# Appendix: Donor uptake by silicon from a doped glass with ionisation

## Result and conventions

Silicon in equilibrium with a phosphorus-doped glass takes up phosphorus as singly charged donors, each of which releases one electron. These electrons oppose further ionisation, so the uptake falls below proportionality to the dopant activity. With the activity of neutral phosphorus fixed by the glass, the concentration $C$ of ionised donors is

$$
C=\frac{S}{\sqrt{1+S/n_i}} .
$$

The symbols have the following meanings.

- $a$ is the activity of neutral phosphorus, relative to a fixed standard state. The glass is a reservoir, so uptake by the silicon leaves $a$ unchanged.
- $n$ and $p$ are the concentrations of conduction electrons and holes.
- $n_i$ is the common value of $n$ and $p$ in undoped silicon at the process temperature $T$.
- $S$ is the concentration of ionised donors that the same activity $a$ would give if $n$ were held at $n_i$.

All concentrations are numbers per volume. They refer to uniform, electrically neutral silicon away from the space charge at the glass interface. Temperature and pressure are constant, $k$ is Boltzmann's constant and $e$ is the positive elementary charge. Full ionisation means that neutral phosphorus in the silicon is a vanishing part of the total, so that $C$ is also the total phosphorus concentration.

The state $n=n_i$ in the definition of $S$ is a reference state. It can be pictured as silicon with a fixed concentration $A$ of ionised acceptors. Neutrality then reads $n+A=p+C$, and $n=p=n_i$ requires $A=C=S$. The silicon treated below has no such acceptors, and its electron concentration adjusts to the donors it takes up.

## First derivation: chemical potentials and neutrality

### Ionisation equilibrium

The first route follows the reaction

$$
\mathrm{P}\rightleftharpoons \mathrm{P}^{+}+\mathrm{e}^{-}.
$$

The neutral dopant has the chemical potential set by the glass,

$$
\mu_{\mathrm P}=\mu_{\mathrm P}^{\circ}+kT\ln a .
$$

For dilute ions, nondegenerate electrons and nondegenerate holes at electrostatic potential $\phi$, the electrochemical potentials are

$$
\begin{aligned}
\tilde\mu_{+}&=\mu_{+}^{\circ}+kT\ln(C/c^{\circ})+e\phi,\\
\tilde\mu_{e}&=\mu_{e}^{\circ}+kT\ln(n/c^{\circ})-e\phi,\\
\tilde\mu_{h}&=\mu_{h}^{\circ}+kT\ln(p/c^{\circ})+e\phi,
\end{aligned}
$$

where $c^{\circ}$ is a standard concentration. Equilibrium of the ionisation reaction requires $\mu_{\mathrm P}=\tilde\mu_{+}+\tilde\mu_{e}$. The electrostatic terms cancel in the sum, which leaves

$$
Cn=Ka,\qquad
K=(c^{\circ})^{2}\exp\!\left(\frac{\mu_{\mathrm P}^{\circ}-\mu_{+}^{\circ}-\mu_{e}^{\circ}}{kT}\right).
$$

At fixed temperature $K$ is a constant. The definition of $S$ is this equation evaluated at $n=n_i$:

$$
S=\frac{Ka}{n_i}.
$$

Hence $S$ is proportional to $a$ and serves as a measure of the activity in units of concentration. Eliminating $Ka$ gives

$$
Cn=Sn_i .
$$

### Electron–hole equilibrium

Creation and recombination of electron–hole pairs impose $\tilde\mu_e+\tilde\mu_h=0$. The electrostatic terms cancel again, and the product $np$ is a constant at fixed temperature. Undoped silicon has $n=p=n_i$, which fixes the constant:

$$
np=n_i^{2}.
$$

### Neutrality

Without other charged impurities, neutrality is $n=p+C$. Substitution of $p=n_i^2/n$ and $C=Sn_i/n$ gives

$$
n=\frac{n_i^{2}}{n}+\frac{Sn_i}{n}.
$$

Multiplication by $n$ turns this into

$$
n^{2}=n_i^{2}+Sn_i .
$$

A concentration is positive, so the positive root applies:

$$
n=n_i\sqrt{1+S/n_i}.
$$

Insertion in $C=Sn_i/n$ yields

$$
C=\frac{S}{\sqrt{1+S/n_i}},
$$

which completes the first derivation.

## Second derivation: counting neutral states

### The partition sum

The second route uses neither a mass-action equation nor a neutrality equation between mean concentrations. It sums over the microscopic states of a silicon volume $V$ and admits those states whose total charge is zero.

Let $q_e$, $q_h$ and $q_D$ be the partition functions per volume of one electron, one hole and one donor ion. Their energies are measured with a common zero level for electrons. Thus $q_e$ belongs to an electron brought from that level into the conduction band, $q_h$ to an electron taken from the valence band to that level, and $q_D$ to a neutral dopant inserted into silicon with its electron moved to that level. A shift of the zero level multiplies $q_e$ by some factor and divides $q_h$ and $q_D$ by the same factor. In a neutral state these factors cancel.

The glass supplies neutral dopants with absolute activity $\lambda=\exp(\mu_{\mathrm P}/kT)$, which is proportional to $a$. A state with $i$ holes and $j$ donor ions is neutral when it has $i+j$ electrons. For independent, dilute particles the grand partition sum is therefore

$$
\Xi=\sum_{i=0}^{\infty}\sum_{j=0}^{\infty}
\frac{(q_eV)^{i+j}}{(i+j)!}\,
\frac{(q_hV)^{i}}{i!}\,
\frac{(\lambda q_DV)^{j}}{j!}.
$$

### Reduction to a Bessel function

Terms with the same number $N=i+j$ of electrons are collected. By the binomial theorem,

$$
\sum_{i+j=N}\frac{(q_hV)^{i}}{i!}\frac{(\lambda q_DV)^{j}}{j!}
=\frac{\left[(q_h+\lambda q_D)V\right]^{N}}{N!}.
$$

With the abbreviation $X=q_e(q_h+\lambda q_D)$ the double sum becomes

$$
\Xi=\sum_{N=0}^{\infty}\frac{(V^{2}X)^{N}}{(N!)^{2}}
=I_0(z),\qquad z=2\sqrt{X}\,V,
$$

where $I_0$ is the modified Bessel function of order zero.

### Mean concentrations

The mean number of donor ions is $\lambda\,\partial\ln\Xi/\partial\lambda$. Since $I_0'(z)=I_1(z)$ and $\partial z/\partial\lambda=Vq_eq_D/\sqrt X$, the mean concentration in the volume $V$ is

$$
C_V=\frac{\lambda q_eq_D}{\sqrt{X}}\,\rho(z),\qquad
\rho(z)=\frac{I_1(z)}{I_0(z)} .
$$

The mean number of electrons is $q_e\,\partial\ln\Xi/\partial q_e=(z/2)\rho(z)$, so the mean electron concentration is

$$
n_V=\sqrt{X}\,\rho(z).
$$

The factor $\rho$ follows from the integral form of the Bessel functions,

$$
\rho(z)=\frac{\int_0^{\pi}e^{z\cos\theta}\cos\theta\,d\theta}
{\int_0^{\pi}e^{z\cos\theta}\,d\theta}.
$$

It is the mean of $\cos\theta$ under the weight $e^{z\cos\theta}$. As $z$ grows, this weight concentrates at $\theta=0$, and $\rho(z)\to1$. At fixed activity $z$ is proportional to $V$, so for large volumes

$$
n=\sqrt{X},\qquad C=\frac{\lambda q_eq_D}{\sqrt{X}} .
$$

### Identification of the two parameters

Undoped silicon has $\lambda=0$, hence $X=q_eq_h$ and

$$
n_i=\sqrt{q_eq_h}.
$$

For $S$, the electron concentration is prescribed and a fixed background supplies the balancing charge. The electrons then have an absolute activity $\lambda_e$ of their own, and their mean concentration is $q_e\lambda_e$. A donor ion is a neutral dopant less one electron, so its absolute activity is $\lambda/\lambda_e$ and its mean concentration is $q_D\lambda/\lambda_e$. The condition $q_e\lambda_e=n_i$ gives

$$
S=\frac{\lambda q_eq_D}{n_i}.
$$

Both identifications together give $X=n_i^{2}+n_iS$. The concentration of donor ions becomes

$$
C=\frac{n_iS}{\sqrt{n_i^{2}+n_iS}}
=\frac{S}{\sqrt{1+S/n_i}},
$$

in agreement with the first derivation. For a finite volume the same substitution gives

$$
C_V=\frac{S}{\sqrt{1+S/n_i}}\,
\rho\!\left(2n_iV\sqrt{1+S/n_i}\right).
$$

## What each route assumes

Both routes assume equilibrium with a glass of fixed neutral-dopant activity, one positive charge per donor, no other charged impurities, and a temperature at which $n_i$ is a fixed property of the silicon. Both treat the carriers as nondegenerate and the ions as dilute and independent.

**The first route** puts these premises into the logarithmic form of the chemical potentials. It takes local equilibrium of two reactions, ionisation and pair creation, and imposes neutrality on mean concentrations. It therefore describes a macroscopic volume from the start.

**The second route** puts the same physical premises into the factorials and the product form of the partition sum. Nondegeneracy permits the classical factor $1/(i+j)!$ for electrons and $1/i!$ for holes. Dilution permits the factor $1/j!$ for ions without a correction for occupied sites. Neutrality is imposed on each state, and the large-volume limit is a separate step. The mass-action products are not premises here: the limiting concentrations satisfy $Cn=\lambda q_eq_D=Sn_i$ as a consequence.

**Full ionisation** has the same role in both routes. Suppose that a dilute neutral species with concentration $C_0=k_0a$ is also present in the silicon. It carries no charge and leaves the neutrality equation of the first route unchanged. In the second route it multiplies $\Xi$ by a factor independent of the numbers of charged particles. The formula for the ion concentration $C$ thus survives, while the total becomes $C+C_0$. From $Cn=Ka$ the ratio is

$$
\frac{C_0}{C}=\frac{k_0n}{K},
$$

and full ionisation is the premise $k_0n\ll K$. Under it, $C$ may be read as the total phosphorus concentration.

## Consequences for a lightly doped glass

### From linear to square-root uptake

The two limits of the result are

$$
C\to S\quad(S\ll n_i),\qquad
C\to\sqrt{Sn_i}\quad(S\gg n_i),
$$

the second under the premise that the electrons remain nondegenerate. Since $S\propto a$, the uptake changes from linear to square-root dependence on the neutral-dopant activity. The two limiting laws intersect at $S=n_i$, where the full formula gives $C=n_i/\sqrt2$.

The uptake follows the linear law at small $S/n_i$, bends over around the crossing of the two limiting laws and approaches the square-root law from below. The figure shows $C/n_i$ against $S/n_i$ on logarithmic axes, at fixed temperature and for nondegenerate electrons, together with both limits.

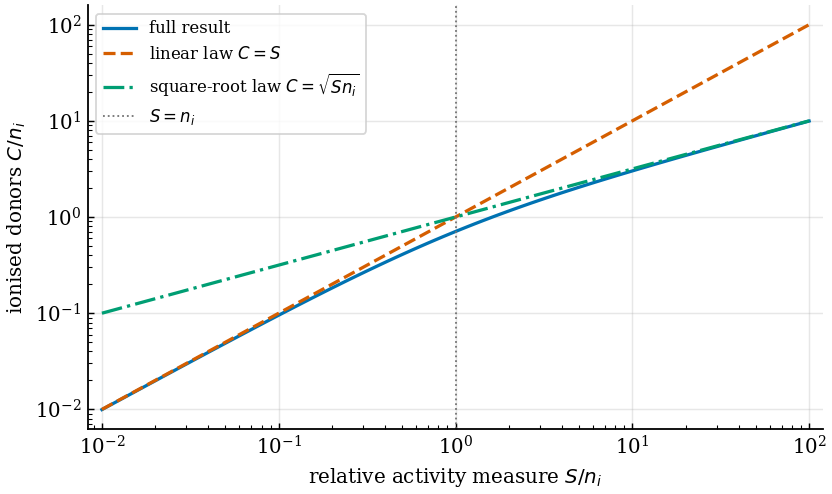

The local exponent of the uptake follows by differentiation:

$$
\frac{d\ln C}{d\ln a}=\frac{d\ln C}{d\ln S}
=\frac{2+S/n_i}{2(1+S/n_i)} .
$$

It falls steadily from 1 to 1/2 and equals 3/4 at $S=n_i$. A glass with $S<n_i$ therefore keeps the exponent between 3/4 and 1, and $C$ between $S/\sqrt2$ and $S$. Such a glass lies on the linear side of the change, with a reduction due to the donors' own electrons.

The function $(1+s)^{-1/2}$ is convex and lies above its tangent at $s=0$. This bounds the reduction:

$$
0<1-\frac{C}{S}<\frac{S}{2n_i}\qquad(S>0).
$$

If the linear law $C=S$ is to overstate the uptake by at most a fraction $\delta$ of $S$, it is sufficient that $S\le2\delta n_i$.

### Activity of the oxide

The activity $a$ belongs to neutral phosphorus. If the glass is described by its oxide component, the exchange reaction is

$$
\frac{1}{2}\,\mathrm{P_2O_5}+\frac{5}{4}\,\mathrm{Si}
\rightleftharpoons \mathrm{P}+\frac{5}{4}\,\mathrm{SiO_2}.
$$

At fixed activities of silicon and silica, mass action gives $a\propto a_{\mathrm{P_2O_5}}^{1/2}$. The exponent of $C$ with respect to the oxide activity is then half of that given above and runs from 1/2 to 1/4.

### A model calculation

Consider a model of phosphorus in silicon at 1273 K with an assumed intrinsic concentration of 10¹⁹ cm⁻³. The four values of $S$ in the table are assumed as well, and each is twice the one before, which represents a doubling of the neutral-dopant activity. The results belong to this model.

| $S$ (cm⁻³) | $S/n_i$ | $C$ (cm⁻³) | $C/S$ | $d\ln C/d\ln a$ |
|---|---|---|---|---|
| 10¹⁸ | 0.100 | 9.53 × 10¹⁷ | 0.953 | 0.955 |
| 2 × 10¹⁸ | 0.200 | 1.83 × 10¹⁸ | 0.913 | 0.917 |
| 4 × 10¹⁸ | 0.400 | 3.38 × 10¹⁸ | 0.845 | 0.857 |
| 8 × 10¹⁸ | 0.800 | 5.96 × 10¹⁸ | 0.745 | 0.778 |

In the third row the electron concentration is 1.18 × 10¹⁹ cm⁻³ and the hole concentration is 8.45 × 10¹⁸ cm⁻³. Their difference equals $C$, as neutrality requires. The chemical potential of the electrons, measured from the band edges, lies above its intrinsic value by

$$
kT\ln\frac{n}{n_i}=\frac{kT}{2}\ln\!\left(1+\frac{S}{n_i}\right),
$$

which is 18.5 meV.  Doubling the activity from the third row to the fourth multiplies $C$ by 1.76, less than the doubling given by the linear law.

The finite-volume formula can be evaluated for the same third row. In a neutral cube with an assumed edge of 20 nm, the factor $\rho$ is 0.9974, and $C_V$ is lower than the macroscopic $C$ by this factor.

### Reading the activity from the uptake

A known $C$ also determines $S$. Squaring the result gives

$$
S^{2}-\frac{C^{2}}{n_i}S-C^{2}=0,
$$

whose positive root is

$$
S=\frac{C^{2}}{2n_i}+C\sqrt{1+\frac{C^{2}}{4n_i^{2}}}.
$$

Because $S=Ka/n_i$, the ratio of two neutral-dopant activities at the same temperature equals the ratio of the corresponding values of $S$. Two measured uptakes and the value of $n_i$ thus give the activity ratio of two glasses without knowledge of $K$.